# Reciprocity failure in methyl removal by water

## Question and result

In the water half-cycle of alumina deposition, water replaces a surface methyl ligand by a hydroxyl group and releases methane:

$$\mathrm{Al{-}CH_3 + H_2O \rightarrow Al{-}OH + CH_4}.$$

Let $p$ be the water pressure at the surface, $t$ the time under water and $f$ the fraction of the initial methyl ligands still present at $t$. The exposure is $E=pt$. Reciprocity means that $f$ depends on $p$ and $t$ through the product $pt$ alone, so that a tenfold pressure does the same work in a tenth of the time.

This page derives what happens when a second water molecule can assist the proton transfer. With rate coefficients $k_1$ for the one-water path and $k_2$ for the two-water path, the exposure that leaves the fraction $f$ is

$$\boxed{E(p)=\frac{\ln(1/f)}{k_1+k_2p}=\frac{E_0}{1+p/p^*}},\qquad E_0=\frac{\ln(1/f)}{k_1},\qquad p^*=\frac{k_1}{k_2}.$$

The required exposure falls as the pressure rises, and at $p=p^*$ it is half its low-pressure value $E_0$.

## Premises

1. **Equivalent, independent ligands.** All methyl ligands have the same rate coefficients, and these do not change as neighbouring ligands are replaced.
2. **Three states of a ligand site.** An unreacted site holds no water, one water molecule or two. Their numbers per area are $n_0$, $n_1$ and $n_2$, with sum $N=n_0+n_1+n_2$.
3. **Fast exchange with the vapour.** Water binds to and leaves the sites much faster than the ligands react. The derivation takes the limit of fast exchange at fixed binding constants.
4. **Two irreversible reactions.** A site with one water molecule loses its methyl group at the rate $\kappa_1$, a site with two at the rate $\kappa_2$. Methane does not react back.
5. **Uniform, constant pressure.** Every site sees the same $p$ from time zero to $t$. The section on shaped pulses drops the constancy in time.
6. **Low occupation.** Few unreacted sites hold water at any moment. The section on finite occupation drops this premise.

In the two-water path, the water molecule bound to aluminium passes a proton to the second molecule, which passes one of its own protons to the methyl group. The second molecule is thereby restored:

$$\mathrm{Al{-}CH_3 + 2\,H_2O \rightarrow Al{-}OH + CH_4 + H_2O}.$$

Both paths therefore consume one water molecule per ligand. The second molecule enters the rate, but not the net reaction.

## From site states to the rate law

Let $a_1p$ be the rate at which an empty site takes up its first water molecule, and $d_1$ the rate at which that molecule leaves. Let $a_2p$ and $d_2$ be the corresponding rates for the second molecule. In the limit of fast exchange each step balances its reverse:

$$a_1p\,n_0=d_1n_1,\qquad a_2p\,n_1=d_2n_2.$$

With the binding constants $K_1=a_1/d_1$ and $K_2=a_2/d_2$, both in units of inverse pressure, this gives

$$n_1=K_1p\,n_0,\qquad n_2=K_2p\,n_1=K_1K_2p^2\,n_0.$$

The sum of the three numbers is $N$, hence

$$N=n_0D(p),\qquad D(p)=1+K_1p+K_1K_2p^2.$$

Exchange of water moves sites between the three states and leaves $N$ unchanged. Only the two reactions of premise 4 reduce $N$:

$$\frac{dN}{dt}=-\kappa_1n_1-\kappa_2n_2
=-\frac{\kappa_1K_1p+\kappa_2K_1K_2p^2}{D(p)}\,N .$$

Define

$$k_1=\kappa_1K_1,\qquad k_2=\kappa_2K_1K_2 .$$

The coefficient $k_1$ has the unit of inverse pressure times inverse time, and $k_2$ has the unit of inverse pressure squared times inverse time. Low occupation means $K_1p+K_1K_2p^2\ll1$, so $D$ is replaced by 1:

$$\frac{dN}{dt}=-(k_1p+k_2p^2)\,N. \tag{1}$$

The quadratic term can matter although the occupation is low. The ratio of the two terms is

$$\frac{k_2p^2}{k_1p}=\frac{\kappa_2}{\kappa_1}K_2p ,$$

which reaches 1 at a small $K_2p$ if $\kappa_2$ is much larger than $\kappa_1$. A rare complex then carries as much of the reaction as a more frequent one because it reacts faster.

## Integration at constant pressure

At constant $p$ the bracket in (1) is a constant. Separating the variables and integrating from $N(0)$ at time zero to $N(t)=fN(0)$ gives

$$\int_{N(0)}^{fN(0)}\frac{dN}{N}=-(k_1p+k_2p^2)\int_0^tdt'
\quad\Longrightarrow\quad
\ln f=-(k_1p+k_2p^2)\,t .$$

Changing the sign and taking out one factor $p$,

$$\ln\frac1f=(k_1+k_2p)\,pt=(k_1+k_2p)\,E . \tag{2}$$

Division by $k_1+k_2p$ gives the boxed result. The initial number $N(0)$ has cancelled, so the result holds for any initial methyl density that meets the premises.

## Where reciprocity fails

The derivative of the required exposure at fixed $f$ is

$$\frac{dE}{dp}=-\frac{k_2\ln(1/f)}{(k_1+k_2p)^2}.$$

For $0<f<1$ it vanishes if $k_2=0$ and is negative if $k_2>0$. Within the rate law (1), reciprocity thus holds if and only if the two-water path is absent.

As $p\to0$, the exposure tends to $E_0=\ln(1/f)/k_1$. At $p^*=k_1/k_2$ the two terms of the denominator are equal, and

$$E(p^*)=\frac{\ln(1/f)}{k_1+k_1}=\frac{E_0}{2}.$$

The crossover pressure $p^*$ does not contain $f$. A stricter demand on ligand removal raises $E$ at every pressure by the same factor and leaves the crossover in place.

The required time is

$$t=\frac Ep=\frac{E_0}{p\,(1+p/p^*)} .$$

For $p\ll p^*$ it varies as $1/p$, and for $p\gg p^*$ as $1/p^2$. At $p^*$ it is half the time that the one-water path would need by itself at the same pressure.

## The exposure ratio counts the paths

At any moment the two-water path contributes the share

$$s=\frac{k_2p^2}{k_1p+k_2p^2}=\frac{p}{p+p^*}$$

of the removal rate. At constant pressure this share does not change in time, so $s$ is also the share of all removed ligands that left by the two-water path. The boxed result gives

$$\frac{E}{E_0}=\frac{p^*}{p+p^*}=1-s .$$

The exposure, relative to its low-pressure value, equals the fraction of ligands removed by the one-water path. At $p^*$ each path removes half of them.

## Equal exposures at different pressures

Now fix $E$ and compare the remaining fractions. Let $f_0$ be the fraction left by the exposure $E$ in the limit of low pressure, so that $\ln(1/f_0)=k_1E$. Equation (2) then reads

$$\ln\frac1f=k_1E\left(1+\frac p{p^*}\right)=\left(1+\frac p{p^*}\right)\ln\frac1{f_0},$$

and therefore

$$f=f_0^{\,1+p/p^*}. \tag{3}$$

At $p=p^*$ the remaining fraction is the square of $f_0$. An exposure that leaves one tenth of the ligands at low pressure leaves one hundredth at $p^*$.

## Shaped pulses

Let the pressure vary in time, slowly compared with the exchange of water at the sites. Equation (1) then holds at each moment, and its integral is

$$\ln\frac1f=k_1\int p\,dt+k_2\int p^2\,dt .$$

With $E=\int p\,dt$ and the exposure-weighted pressure

$$\tilde p=\frac{\int p^2\,dt}{\int p\,dt},$$

this becomes $\ln(1/f)=(k_1+k_2\tilde p)E$. The boxed result keeps its form, with $\tilde p$ in place of $p$.

For a pulse of duration $t_p$ and mean pressure $\bar p=E/t_p$, the square of the deviation from the mean integrates to

$$0\le\int(p-\bar p)^2dt=\int p^2dt-2\bar pE+\bar p^2t_p=\int p^2dt-\bar pE .$$

Division by $E$ gives $\tilde p\ge\bar p$. Among pulses of equal exposure and equal duration, the one with constant pressure therefore leaves the most ligands if $k_2>0$.

As an example, take a pressure that starts at $p_0$ and decays as $p_0e^{-t/\tau}$ until it has vanished. Its integrals are

$$\int_0^\infty p\,dt=p_0\tau,\qquad \int_0^\infty p^2\,dt=\frac{p_0^2\tau}2,$$

so $\tilde p=p_0/2$. The decaying pulse acts like a constant pressure of half its initial value, applied with the same exposure.

## Finite occupation

Without premise 6 the factor $D$ stays in the rate. The integration is unchanged and gives

$$E(p)=\ln\frac1f\;\frac{1+K_1p+K_1K_2p^2}{k_1+k_2p}. \tag{4}$$

The low-occupation result is thus multiplied by $D(p)$. The quotient rule gives a derivative whose numerator, apart from the factor $\ln(1/f)$, is

$$(K_1+2K_1K_2p)(k_1+k_2p)-k_2(1+K_1p+K_1K_2p^2).$$

The terms $K_1k_2p$ cancel, and what remains is

$$K_1K_2k_2\,p^2+2K_1K_2k_1\,p+K_1k_1-k_2 .$$

Division by the positive factor $K_1K_2k_2$ turns this into

$$p^2+2p^*p-\frac{1-K_1p^*}{K_1K_2}.$$

This expression increases with $p$ for $p\geq0$. Two cases follow.

- If $K_1p^*<1$, it is negative at $p=0$ and has one positive zero,
$$p_m=-p^*+\sqrt{p^{*2}+\frac{1-K_1p^*}{K_1K_2}} .$$
The required exposure falls up to $p_m$ and rises beyond it.
- If $K_1p^*\ge1$, the required exposure rises at every $p>0$.

The two kinds of reciprocity failure have opposite signs. Assistance by a second molecule lowers the exposure, and saturation of the sites raises it. For $p\to\infty$ the required time $E/p$ tends to $\ln(1/f)/\kappa_2$, because every unreacted site then holds two water molecules.

## Crossover pressure from two exposures

Return to low occupation, and let $E_a$ and $E_b$ be the exposures that leave the same fraction $f$ at two different pressures $p_a$ and $p_b$. The boxed result gives

$$E_a(p^*+p_a)=E_0p^*=E_b(p^*+p_b).$$

Collecting the terms with $p^*$,

$$p^*=\frac{E_bp_b-E_ap_a}{E_a-E_b}. \tag{5}$$

The fraction $f$ has to be the same in both runs, but its value is not needed. With $f$ known as well, $k_1=\ln(1/f)/E_0$ and $k_2=k_1/p^*$ follow.

## How temperature moves the crossover

The definitions of $k_1$ and $k_2$ give

$$p^*=\frac{\kappa_1}{\kappa_2K_2}. \tag{6}$$

Take the reaction rates from transition-state theory with a transmission coefficient of 1,

$$\kappa_i=\frac{k_BT}{h}\,e^{-G_i/k_BT},\qquad G_i=H_i-TS_i,$$

where $G_i$ is the activation free energy measured from the site that holds $i$ water molecules. For the second molecule write

$$K_2=\frac1{p^\circ}\,e^{-(\Delta H-T\Delta S)/k_BT},$$

with a reference pressure $p^\circ$ and the binding enthalpy $\Delta H$ and entropy $\Delta S$. Let all enthalpies and entropies be independent of temperature. The prefactors $k_BT/h$ cancel in (6), and

$$\ln\frac{p^*}{p^\circ}=-\frac{H_1-H_2-\Delta H}{k_BT}+\frac{S_1-S_2-\Delta S}{k_B}.$$

The derivative is

$$\frac{d\ln p^*}{dT}=\frac{H_1-(H_2+\Delta H)}{k_BT^2}.$$

Here $H_1$ and $H_2+\Delta H$ are the enthalpies of the two transition states, both counted from a site with one water molecule, with the second molecule in the vapour. If the two-water transition state has the lower enthalpy, heating raises $p^*$. At fixed pressure the two-water share $s=p/(p+p^*)$ then falls.

## Numerical illustration

Consider a model alumina surface with methyl ligands at 373.15 K under 0.1 mbar of water, which is 10 Pa. The target is a remaining fraction $f=$ 0.01. Four parameters are assumed:

- activation free energies $G_1=$ 0.85 eV and $G_2=$ 0.70 eV;
- binding constants $K_1=$ 0.001 Pa⁻¹ and $K_2=$ 0.001 Pa⁻¹.

All results below belong to this model.

**Rate coefficients.** The transition-state expression gives $\kappa_1=$ 25.7 s⁻¹ and $\kappa_2=$ 2730 s⁻¹. Multiplication by the binding constants gives $k_1=$ 0.0257 Pa⁻¹ s⁻¹ and $k_2=$ 0.00273 Pa⁻² s⁻¹.

**Crossover.** Their ratio is $p^*=$ 9.42 Pa. The water pressure lies above it, so the required exposure is less than half of $E_0$.

**Exposure.** The low-pressure value is $E_0=$ 179 Pa s. At the stated pressure the boxed result gives $E=$ 86.8 Pa s, which takes 8.68 s. The two-water path removes 51.5 percent of the ligands that leave.

**Equal exposure at low pressure.** By equation (3), the same exposure applied in the low-pressure limit would leave the fraction 0.107 instead of 0.01.

**Occupation.** At this pressure $D-1=$ 0.0101, so equation (4) raises the exposure by 1.01 percent. The pressure of least exposure is $p_m=$ 986 Pa, above the water pressure considered here.

Water pressure $p$ is varied in the plot of the required exposure, with the temperature held at 373.15 K, the remaining fraction at $f=$ 0.01 and the four assumed parameters at the values above. The low-occupation result and equation (4) fall together through the crossover at $p^*$ and separate as $p$ approaches $p_m$. Beyond $p_m$ the low-occupation exposure keeps falling, whereas the exposure from (4) rises again.

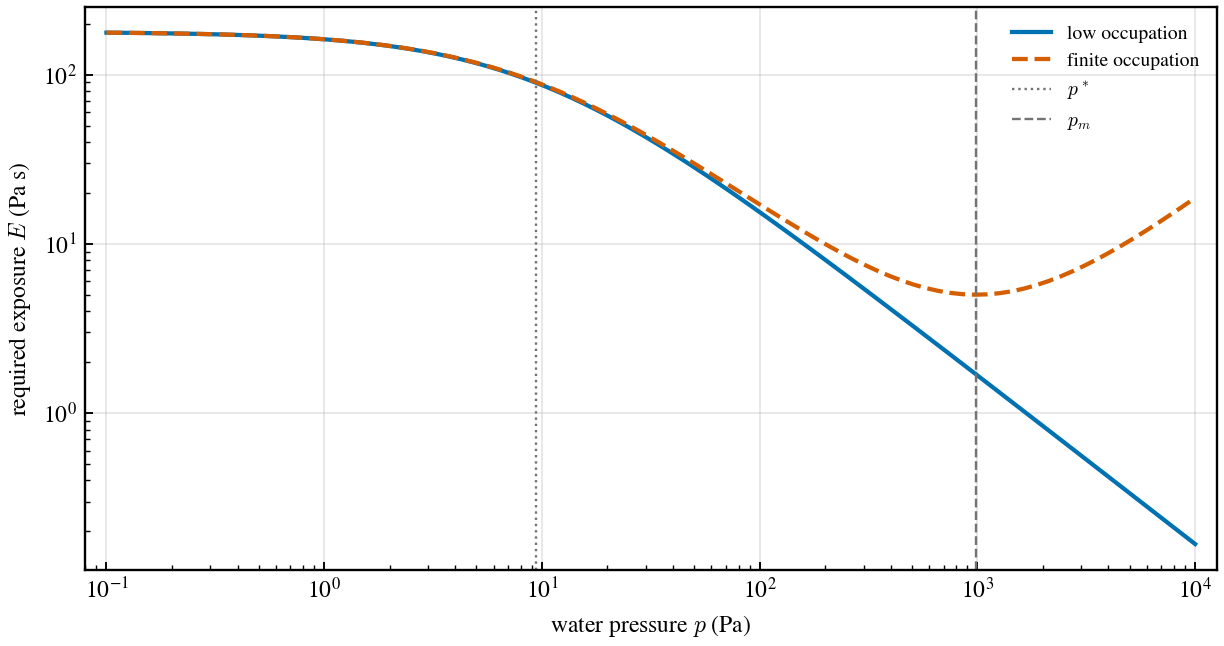

The table repeats the calculation at a lower and a higher pressure for the same $f$.

| $p$ (Pa) | $E$, low occupation (Pa s) | $E$ from (4) (Pa s) | $t$ from (4) (s) |
|---|---|---|---|
| 1 | 162 | 162 | 162 |
| 10 | 86.8 | 87.7 | 8.77 |
| 100 | 15.4 | 17.1 | 0.171 |

Across these three pressures the required exposure falls in both columns. In this model a pulse time found at one pressure therefore cannot be carried to another by holding $pt$ fixed; the product to hold fixed at low occupation is $(1+p/p^*)\,pt$.